# Jucys–Murphy elements and the content spectrum

## Conventions

The symmetric group $S_N$ acts on functions of $N$ particles by $(\pi\Psi)(\mathbf r_1,\dots,\mathbf r_N)=\Psi(\mathbf r_{\pi(1)},\dots,\mathbf r_{\pi(N)})$, and in a product the right-hand factor acts first. The subgroup $S_k$ permutes the labels $1,\dots,k$. We write $P_{ik}$ for the transposition of $i$ and $k$, and $s_k=P_{k,k+1}$ for the adjacent transpositions, which generate the group. Conjugation relabels a transposition:

$$\pi P_{ik}\pi^{-1}=P_{\pi(i)\pi(k)}. \tag{1}$$

The group algebra $\mathbb C[S_N]$ consists of the complex linear combinations of permutations. Representations are finite-dimensional and unitary, so a transposition, being its own inverse, is Hermitian. The **Jucys–Murphy elements** are the Hermitian sums

$$X_1=0,\qquad X_k=\sum_{i<k}P_{ik}\quad(2\le k\le N).$$

A Young diagram $\lambda=[\lambda_1,\lambda_2,\dots]$ has left-aligned rows of non-increasing length, with the first row on top. The box $(p,q)$ in row $p$ and column $q$ has **content** $q-p$. A box is *addable* to a diagram $\mu$ if attaching it gives another diagram, and $\mathrm{Add}(\mu)$ is the set of contents of the addable boxes.

A standard tableau $T$ fills a diagram with $1,\dots,N$, increasing along rows and down columns; $f^\lambda$ is the number of standard tableaux of shape $\lambda$. The box holding $k$ has content $c_k(T)$, and the boxes holding $1,\dots,k$ form the diagram $T^{(k)}$.

The irreducible representation with label $\lambda$ is $V^\lambda$. Its **Young–Yamanouchi basis** is an orthonormal basis $v_T$ such that, for every $k$, the vector $v_T$ lies in an irreducible $S_k$-subspace of type $T^{(k)}$. Each route below shows that this basis exists and is unique up to phases.

## The result

**Statement 1.** The $X_k$ commute with one another, and for $1\le k<N$

$$s_kX_ks_k+s_k=X_{k+1}. \tag{2}$$

**Statement 2.** They are diagonal in the Young–Yamanouchi basis:

$$X_kv_T=c_k(T)\,v_T. \tag{3}$$

**Statement 3.** The content vector $\mathbf c(T)=(c_1(T),\dots,c_N(T))$ determines $T$, including its shape.

**Statement 4.** The element

$$E_T=\prod_{k=2}^{N}\ \prod_{\substack{x\in\mathrm{Add}(T^{(k-1)})\\ x\ne c_k(T)}}\frac{X_k-x}{c_k(T)-x} \tag{4}$$

is the projector onto the single tableau $T$: for standard tableaux $U$ of any shape with $N$ boxes, $E_Tv_U=\delta_{TU}v_U$.

**Statement 5.** The $X_k$ generate a maximal commutative subalgebra of $\mathbb C[S_N]$, of dimension $\sum_\lambda f^\lambda$.

Statement 3 concerns diagrams alone, so we prove it once for both routes. From one addable box of a diagram to the next one below it, the row index rises and the column index falls, so the content strictly decreases. Different addable boxes therefore have different contents. Label 1 sits at $(1,1)$, and once the labels below $k$ are placed, $c_k$ selects one addable box for $k$. Induction fixes the whole tableau.

## Route A: class sums and the branching rule

### A1. The algebraic relations

Let $C_k=\sum_{i<j\le k}P_{ij}$ be the sum of all transpositions in $S_k$, with $C_0=C_1=0$. Then

$$X_k=C_k-C_{k-1}. \tag{5}$$

By (1), conjugation with an element of $S_k$ permutes the terms of $C_k$, so $C_k$ commutes with all of $\mathbb C[S_k]$. That algebra contains every $C_m$ with $m\le k$. Hence the class sums commute with one another, and by (5) so do the $X_k$.

Conjugation with $s_k$ leaves $C_{k-1}$ unchanged. It turns $C_k$ into the sum of all transpositions of the labels $1,\dots,k-1,k+1$, which is $C_{k-1}+X_{k+1}-s_k$. Subtracting the two gives $s_kX_ks_k=X_{k+1}-s_k$, and Statement 1 is proved.

### A2. The eigenvalue of a class sum

Take a standard tableau of a shape $\mu$ with $k$ boxes. Let $R$ be the group of permutations that keep each label in its row, and $K$ the group that keeps each label in its column. The Young symmetriser is

$$y=\sum_{\gamma\in K}\sum_{\rho\in R}\operatorname{sgn}(\gamma)\,\gamma\rho. \tag{6}$$

Young's theorem says that the left ideal $\mathbb C[S_k]\,y$ is irreducible, and that the different shapes give every irreducible representation once. In this route that ideal defines $V^\mu$. By Schur's lemma $C_k$ acts on it as a number $\omega_\mu$, so $C_ky=\omega_\mu y$.

Compare the coefficients of the identity on the two sides. In $y$ it is 1, because $R$ and $K$ share no element but the identity. In $C_ky$ it is the sum of the coefficients with which the transpositions occur in $y$, because each transposition is its own inverse.

Suppose then that $\gamma\rho=P_{ij}$. If $\rho$ moves a label, it carries it to another column, and $\gamma$ cannot bring it back. So $\rho$ fixes every label other than $i$ and $j$, which leaves two cases. Either $\rho=P_{ij}$ and $\gamma=1$, with coefficient $+1$, or $\rho=1$ and $\gamma=P_{ij}$, with coefficient $-1$.

Thus $\omega_\mu$ is the number of pairs of boxes sharing a row minus the number sharing a column. Count each pair at its right-hand or lower member. The box $(p,q)$ has $q-1$ boxes to its left and $p-1$ above it, so

$$\omega_\mu=\sum_{(p,q)\in\mu}(q-p). \tag{7}$$

### A3. The spectrum

The branching rule says that $V^\lambda$, restricted to $S_{N-1}$, is the direct sum of the $V^\mu$ whose diagrams arise from $\lambda$ by removing one box, each occurring once. The summands are inequivalent, so they are uniquely determined and mutually orthogonal.

Repeat the restriction down to $S_1$. The space splits into orthogonal lines, one for each chain of diagrams that grows box by box to $\lambda$. Writing $k$ into the box added at step $k$ turns such a chain into a standard tableau. Unit vectors on these lines are the Young–Yamanouchi basis.

Since $v_T$ lies in an $S_k$-subspace of type $T^{(k)}$, it is an eigenvector of every $C_k$. Equation (5) gives

$$X_kv_T=\left(\omega_{T^{(k)}}-\omega_{T^{(k-1)}}\right)v_T.$$

The two diagrams differ by the box holding $k$, so by (7) the bracket is $c_k(T)$. This proves Statement 2.

### A4. The projectors

Apply (4) to $v_U$, which replaces each $X_k$ by $c_k(U)$. If $U=T$, every factor equals 1.

If $U\ne T$, let $k$ be the smallest label placed differently in the two tableaux. Then $U^{(k-1)}=T^{(k-1)}$, and the two boxes holding $k$ are different addable boxes of this diagram. Their contents differ, so the product contains the factor with $x=c_k(U)$, which annihilates $v_U$. This proves Statement 4.

### A5. Maximality

By Wedderburn's theorem, $\mathbb C[S_N]$ is isomorphic to the algebra of block-diagonal matrices with one full $f^\lambda\times f^\lambda$ block for each $\lambda$. In the Young–Yamanouchi basis the $X_k$ are diagonal, and the polynomial $E_T$ is the matrix with a single diagonal entry 1. The $X_k$ therefore generate the whole algebra of diagonal matrices, of dimension $\sum_\lambda f^\lambda$.

A matrix that commutes with every $E_T$ has no off-diagonal entries, so it already belongs to this algebra. This proves Statement 5.

## Route B: the spectrum from the local relations

This route finds the joint eigenvalues from the relations between $s_k$, $X_k$ and $X_{k+1}$, and then uses them to label the irreducible representations.

### B1. The algebraic relations

For $i<k$, equation (1) gives $s_kP_{ik}s_k=P_{i,k+1}$. Summing over $i$ yields every term of $X_{k+1}$ except $s_k$, which is (2).

Next, $s_j$ commutes with $X_k$ unless $k$ is $j$ or $j+1$. For $j+1<k$ the conjugation exchanges two terms of $X_k$, and for $j>k$ it fixes each term. An element $X_m$ with $m<k$ is built from $s_1,\dots,s_{m-1}$, all of which commute with $X_k$. Hence $X_mX_k=X_kX_m$, and Statement 1 is proved.

Multiplying (2) by $s_k$ from the right or from the left gives

$$X_{k+1}s_k=s_kX_k+1,\qquad X_ks_k=s_kX_{k+1}-1. \tag{8}$$

### B2. Four rules for the eigenvalues

In any representation the commuting Hermitian $X_k$ have an orthonormal basis of joint eigenvectors. Call the list of eigenvalues $\mathbf a=(a_1,\dots,a_N)$ of such a vector its *weight*. Since $X_1=0$, every weight has $a_1=0$.

Let $v$ be a unit vector of weight $\mathbf a$, and put $d=a_{k+1}-a_k$. The expectation value of the first relation in (8) is $d\,\langle v|s_k|v\rangle=1$. So $d\ne0$, and the part of $s_kv$ orthogonal to $v$ is

$$w=\left(s_k-\frac1d\right)v,\qquad \|w\|^2=1-\frac1{d^2}. \tag{9}$$

Using (8) again,

$$X_kw=\left(a_{k+1}s_k-1-\frac{a_k}{d}\right)v=a_{k+1}w,$$

$$X_{k+1}w=\left(a_ks_k+1-\frac{a_{k+1}}{d}\right)v=a_kw.$$

The other $X_m$ commute with $s_k$ and keep their eigenvalues. Four rules follow.

- **R1.** Neighbouring entries of a weight differ.
- **R2.** If $d=\pm1$, then $w=0$ and $s_kv=\pm v$.
- **R3.** If $d\ne\pm1$, then $w\ne0$, and exchanging $a_k$ with $a_{k+1}$ gives another weight of the same representation.
- **R4.** No three consecutive entries have the form $(x,x\pm1,x)$.

For R4, such a triple would give $s_kv=\pm v$ and $s_{k+1}v=\mp v$ by R2. The two sides of the braid relation $s_ks_{k+1}s_k=s_{k+1}s_ks_{k+1}$ would then act on $v$ with opposite signs.

### B3. Every weight is a content vector

The rules imply two properties of a weight.

**(i) For $k>1$, some earlier entry equals $a_k+1$ or $a_k-1$.** Otherwise R3 would carry $a_k$ to the first place. There it would have to be 0, and it would stand beside the former first entry 0, against R1.

**(ii) Between two equal entries $x$, both $x+1$ and $x-1$ occur.** Suppose not, and take an offending pair at the smallest separation. No further $x$ lies between them, since that would give a closer offending pair. Say $x-1$ is missing; the other case is symmetric. Then $x+1$ occurs at most once between them, because two such entries would have no $x$ between them and would also be a closer offending pair. By R3 the two entries $x$ can be moved inward past everything else. The outcome is $(x,x)$ or $(x,x+1,x)$, against R1 or R4.

Now suppose that $a_1,\dots,a_{k-1}$ is the content vector of a standard tableau of shape $\mu$, as it is for $k=2$. Put $x=a_k$, which is an integer by (i).

If $\mu$ has no box of content $x$, note that its contents fill an unbroken range of integers. By (i), $x$ lies one step beyond an end of that range. It is therefore the content of the addable box that prolongs the first row or the first column.

Otherwise let $(p,q)$ be the most recently added box of content $x$. By (ii), a box of content $x+1$ was added after it. The boxes of content $x+1$ above row $p$ lie in the rectangle with corners $(1,1)$ and $(p,q)$, so they were present earlier. The later box thus lies in row $p$ or below, and $\mu$ contains $(p,q+1)$. The same argument for $x-1$ shows that $\mu$ contains $(p+1,q)$. Hence $(p+1,q+1)$ is addable, and its content is $x$.

By induction every weight is $\mathbf c(T)$ for a standard tableau $T$, which is unique by Statement 3.

### B4. One shape for each irreducible representation

If $k$ and $k+1$ share a row or column of $T$, they are adjacent and $d=\pm1$. If not, one lies above and to the right of the other, so $|d|\ge2$, and exchanging them gives a standard tableau of the same shape. By (9), the weight vectors belonging to one shape span a subspace invariant under every $s_k$. All weights of an irreducible representation therefore have the same shape $\lambda$.

Every tableau of that shape occurs. Whenever $k+1$ stands in a column to the left of $k$, exchange the two. This is a step allowed by R3, and it removes one inversion from the sequence of column indices of $1,\dots,N$. The process ends at the tableau $T_{\rm c}$ that is filled column by column. The steps are reversible, so R3 connects any two tableaux of shape $\lambda$. The dimension of the representation is thus at least $f^\lambda$.

### B5. Every shape occurs

Choose orthonormal orbitals $\varphi_1,\varphi_2,\dots$. For each column of $T_{\rm c}$, of height $h$, form the unnormalised determinant of $\varphi_1,\dots,\varphi_h$ in the particles of that column. Let $D$ be the product of these determinants.

Let $k$ occupy the box $(p,q)$. The smaller labels are the $p-1$ labels above it and all labels of the $q-1$ earlier columns. Each transposition with a label above it gives $-D$.

For an earlier column $G$ of height $h$, the function $\left(1-\sum_{i\in G}P_{ik}\right)D$ is antisymmetric in the $h+1$ particles consisting of $G$ and $k$. These particles have just the $h$ orbitals $\varphi_1,\dots,\varphi_h$ available, so the function vanishes. Each earlier column therefore contributes $+D$, and

$$X_kD=\left[(q-1)-(p-1)\right]D=c_k(T_{\rm c})\,D. \tag{10}$$

The permuted copies of $D$ span a representation with the weight $\mathbf c(T_{\rm c})$. At least one of its irreducible components has shape $\lambda$.

### B6. Counting and the basis

The number of irreducible representations equals the number of conjugacy classes, which for $S_N$ is the number of diagrams. By B4 and B5, assigning a shape to each irreducible representation is then a bijection. In this route it defines $V^\lambda$.

The squared dimensions of the irreducible representations add up to $N!$. The Robinson–Schensted correspondence between permutations and pairs of standard tableaux of equal shape gives $\sum_\lambda(f^\lambda)^2=N!$ as well. Since $\dim V^\lambda\ge f^\lambda$ for each shape, equality holds for each. Every weight $\mathbf c(T)$ thus belongs to a single line, spanned by a unit vector $v_T$.

Fix the positions of $k+1,\dots,N$. The corresponding $v_T$ span an $S_k$-invariant subspace in which each tableau of shape $T^{(k)}$ occurs once, so this subspace is irreducible of type $T^{(k)}$. Conversely, $X_1+\dots+X_k$ equals the content sum of $T^{(k)}$ on any subspace of that type. A vector lying in such subspaces for all $k$ therefore has weight $\mathbf c(T)$ and is a multiple of $v_T$. So the $v_T$ are the Young–Yamanouchi basis, and Statement 2 is proved.

### B7. Projectors and maximality

Let $\Pi_k$ project onto the joint eigenspace where $X_1,\dots,X_k$ take the values $c_1(T),\dots,c_k(T)$, so that $\Pi_1=1$. By B3, the eigenvalues of $X_k$ on the range of $\Pi_{k-1}$ lie in $\mathrm{Add}(T^{(k-1)})$. Let $L_k$ be the Lagrange polynomial that equals 1 at $c_k(T)$ and 0 at the other points of this set. Then $\Pi_k=L_k(X_k)\,\Pi_{k-1}$, and iteration gives $\Pi_N=E_T$ in the form (4). This proves Statement 4.

An element $z$ of the group algebra that commutes with all $X_k$ preserves each weight line, so $zv_T=z_Tv_T$ for some numbers $z_T$. The difference $z-\sum_Tz_TE_T$ vanishes in every irreducible representation, hence in the regular representation, and so it is zero. Thus $z$ is a polynomial in the $X_k$, and the linearly independent $E_T$ span the algebra of these polynomials. This proves Statement 5.

## The five tableaux of [2,2,1] for boron

### Shape and intermediate spins

Take the five electrons of a boron atom in an antisymmetric state $\Psi$ of total spin $1/2$. The $P_{ik}$, and hence the $E_T$, act on the spatial coordinates. Antisymmetry means $P_{ik}\Psi=-P^{\rm spin}_{ik}\Psi$, where Dirac's identity gives $P^{\rm spin}_{ik}=(1+\boldsymbol\sigma_i\cdot\boldsymbol\sigma_k)/2$ in terms of Pauli matrices.

Let $\mathbf S^{(k)}=\frac12\sum_{i\le k}\boldsymbol\sigma_i$ be the spin of the first $k$ electrons in units of $\hbar$. Summing Dirac's identity over their pairs gives $C_k^{\rm spin}=(\mathbf S^{(k)})^2+k(k-4)/4$. Spin operators commute with $E_T$, so a non-zero component $E_T\Psi$ has definite intermediate spins:

$$S^{(k)}\left(S^{(k)}+1\right)=-\sum_{m\le k}c_m(T)-\frac{k(k-4)}{4}. \tag{11}$$

For $k=5$ and spin $1/2$, the content sum must be $-2$. The diagrams $[5]$, $[4,1]$, $[3,2]$, $[3,1,1]$, $[2,2,1]$, $[2,1,1,1]$ and $[1,1,1,1,1]$ have the sums $10,5,2,0,-2,-5,-10$. The spatial shape is therefore $[2,2,1]$, with the following standard tableaux.

| Tableau | Rows, top to bottom | Content vector | $S^{(2)},S^{(3)},S^{(4)}$ |
|---|---|---|---|
| $T_1$ | 1 4 / 2 5 / 3 | $(0,-1,-2,1,0)$ | 1, 3/2, 1 |
| $T_2$ | 1 3 / 2 5 / 4 | $(0,-1,1,-2,0)$ | 1, 1/2, 1 |
| $T_3$ | 1 2 / 3 5 / 4 | $(0,1,-1,-2,0)$ | 0, 1/2, 1 |
| $T_4$ | 1 3 / 2 4 / 5 | $(0,-1,1,0,-2)$ | 1, 1/2, 0 |
| $T_5$ | 1 2 / 3 4 / 5 | $(0,1,-1,0,-2)$ | 0, 1/2, 0 |

### The projectors

The tableau $T_5$ grows through $[1]$, $[2]$, $[2,1]$ and $[2,2]$. Their addable contents are $\{1,-1\}$, $\{2,-1\}$, $\{2,0,-2\}$ and $\{2,-2\}$, from which it selects $1,-1,0,-2$. Writing $E_n$ for $E_{T_n}$, equation (4) becomes

$$E_5=\frac{1+X_2}{2}\cdot\frac{2-X_3}{3}\cdot\frac{4-X_4^2}{4}\cdot\frac{2-X_5}{4}.$$

The other tableaux also need $\mathrm{Add}([1,1])=\{1,-2\}$, $\mathrm{Add}([1,1,1])=\{1,-3\}$ and $\mathrm{Add}([2,1,1])=\{2,0,-3\}$. Each denominator below is the numerator evaluated at the content vector.

| Projector | Numerator | Denominator |
|---|---|---|
| $E_1$ | $(1-X_2)(1-X_3)(3+X_4)(2-X_5)(3+X_5)$ | 144 |
| $E_2$ | $(1-X_2)(2+X_3)X_4(X_4-2)(2-X_5)(3+X_5)$ | 288 |
| $E_3$ | $(1+X_2)(2-X_3)X_4(X_4-2)(2-X_5)(3+X_5)$ | 288 |
| $E_4$ | $(1-X_2)(2+X_3)(4-X_4^2)(2-X_5)$ | 96 |
| $E_5$ | $(1+X_2)(2-X_3)(4-X_4^2)(2-X_5)$ | 96 |

### Projecting an orbital product

Assume the model configuration $1s^22s^22p$, with three orthonormal orbitals $\varphi_1=1s$, $\varphi_2=2s$ and $\varphi_3=2p$, and take

$$\Phi=\varphi_1(1)\,\varphi_1(2)\,\varphi_2(3)\,\varphi_2(4)\,\varphi_3(5).$$

Its rearrangements are $5!/(2!\,2!)$ = 30 orthonormal products, which span a space $M$.

The product obeys $s_1\Phi=s_3\Phi=\Phi$. By R2, $E_ns_1=-E_n$ for $n=1,2,4$, and $E_3s_3=-E_3$. These four projectors therefore annihilate $\Phi$.

The sum $e=E_1+\dots+E_5$ is the identity on $V^{[2,2,1]}$ and zero on the other irreducible representations, so it commutes with all permutations. Hence $eM$ is spanned by the permuted copies of $E_5\Phi$. The ideal $\mathbb C[S_5]E_5$ is one column of a matrix block, irreducible and of dimension 5, so $eM$ has dimension 5 or 0. It contains the function $D$ of B5, which has weight $\mathbf c(T_1)$, so its dimension is 5.

All diagonal elements of $e$ between the products are equal, and they add up to its trace 5. Therefore

$$\langle\Phi|E_5|\Phi\rangle=\frac{5\cdot2!\,2!}{5!}=\frac16. \tag{12}$$

Route B builds the projected function from $D$. The steps $T_1\to T_2\to T_4\to T_5$ use $s_3,s_4,s_2$ with $d=3,2,2$, so by (9)

$$F=\left(s_2-\tfrac12\right)\left(s_4-\tfrac12\right)\left(s_3-\tfrac13\right)D$$

has weight $\mathbf c(T_5)$. Its squared norm is $3!\,2!\cdot\frac89\cdot\frac34\cdot\frac34$ = 6.

Every product in $D$ has three different orbitals on particles 1, 2 and 3. Reaching $\Phi$ takes $s_3$ and $s_4$ to move $\varphi_3$ to particle 5, and $s_2$ to put $\varphi_1$ on both particles 1 and 2. The overlap thus comes from $s_2s_4s_3$ acting on the diagonal term of the determinants, and $\langle\Phi|F\rangle=1$. Since $E_5M$ is a line, $E_5\Phi=F/\|F\|^2$. Its squared norm is 0.167, in agreement with (12).

The label $k$ runs from 1 to 5 in the figure, which shows the eigenvalues $c_k(T)$ of $X_k$ for the five tableaux of shape $[2,2,1]$, joined by straight lines between the integers. No single $X_k$ separates all five tableaux, and some paths share segments, but no two coincide throughout, as Statement 3 requires. The differences $d=3,2,2$ used in $F$ are the rises of $T_1$ from $k=3$ to 4, of $T_2$ from $k=4$ to 5, and of $T_4$ from $k=2$ to 3.

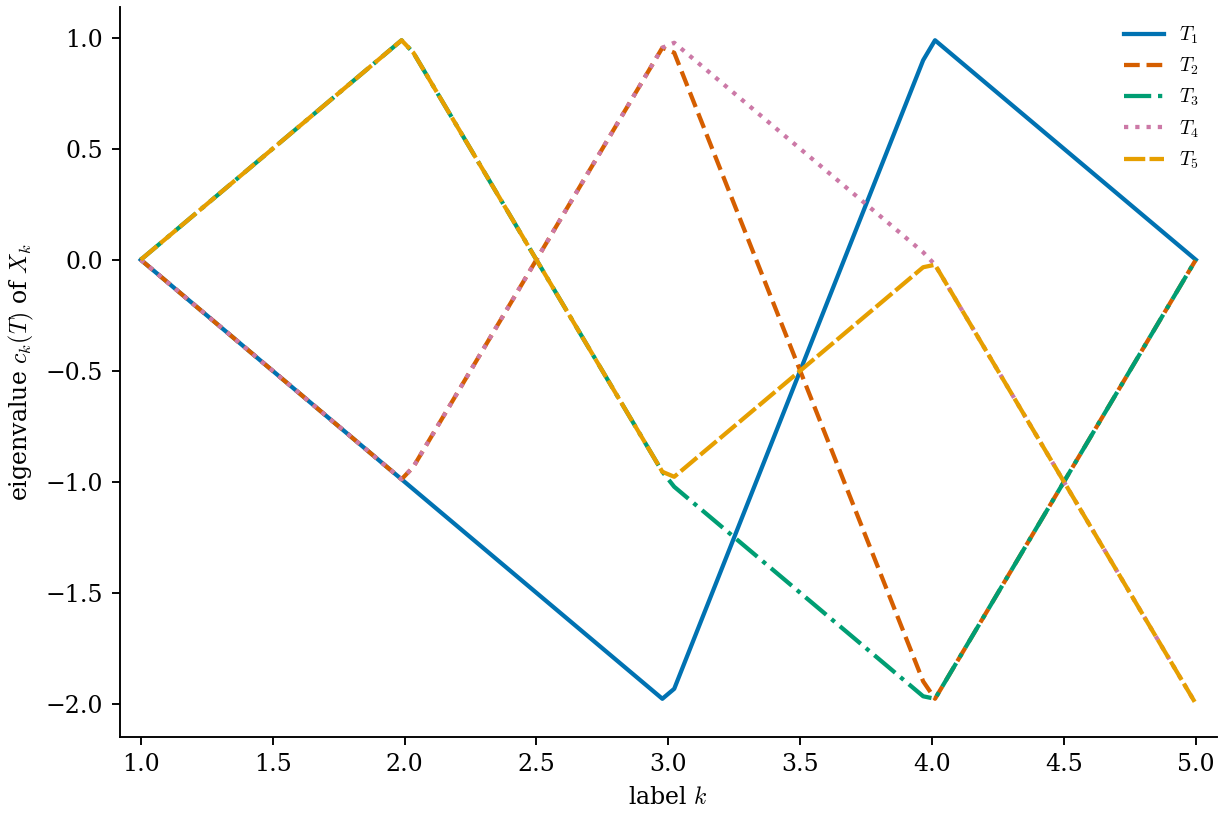

## What each route assumes

**Both routes** take a finite $N$, complex coefficients and unitary representations, which decompose into irreducible ones. Both use the conjugation rule (1) and the fact that addable boxes have distinct contents.

**Route A** takes the representation theory of $S_N$ as given. Young's theorem and Schur's lemma give the eigenvalue (7), the branching rule gives the basis, and Wedderburn's theorem gives maximality. The step that uses multiplicity-free branching is A3, where the chain of subgroups splits $V^\lambda$ into lines.

**Route B** takes the spectral theorem for commuting Hermitian operators, the braid relation, the two counting theorems for irreducible representations of a finite group, and the Robinson–Schensted correspondence. Hermiticity gives the eigenbasis and the norm in (9), and the count in B6 gives multiplicity one. The branching rule is a consequence here: it is the case $k=N-1$ of B6.

**The two definitions of $V^\lambda$ agree.** Let $\Phi_{\rm c}$ be the product that puts $\varphi_p$ on every particle in row $p$ of $T_{\rm c}$. Row permutations leave it unchanged, and its column antisymmetrisation is $D$. So $D$ is proportional to $y\Phi_{\rm c}$, with $y$ from (6), and it generates a copy of Young's ideal. By (10) this copy has shape $\lambda$ in the sense of Route B.

**The boron example** adds five spin-$1/2$ fermions with total spin $1/2$, which fixes the shape. The value (12) also rests on the assumed configuration and the orthonormality of its orbitals, and it is independent of their radial form.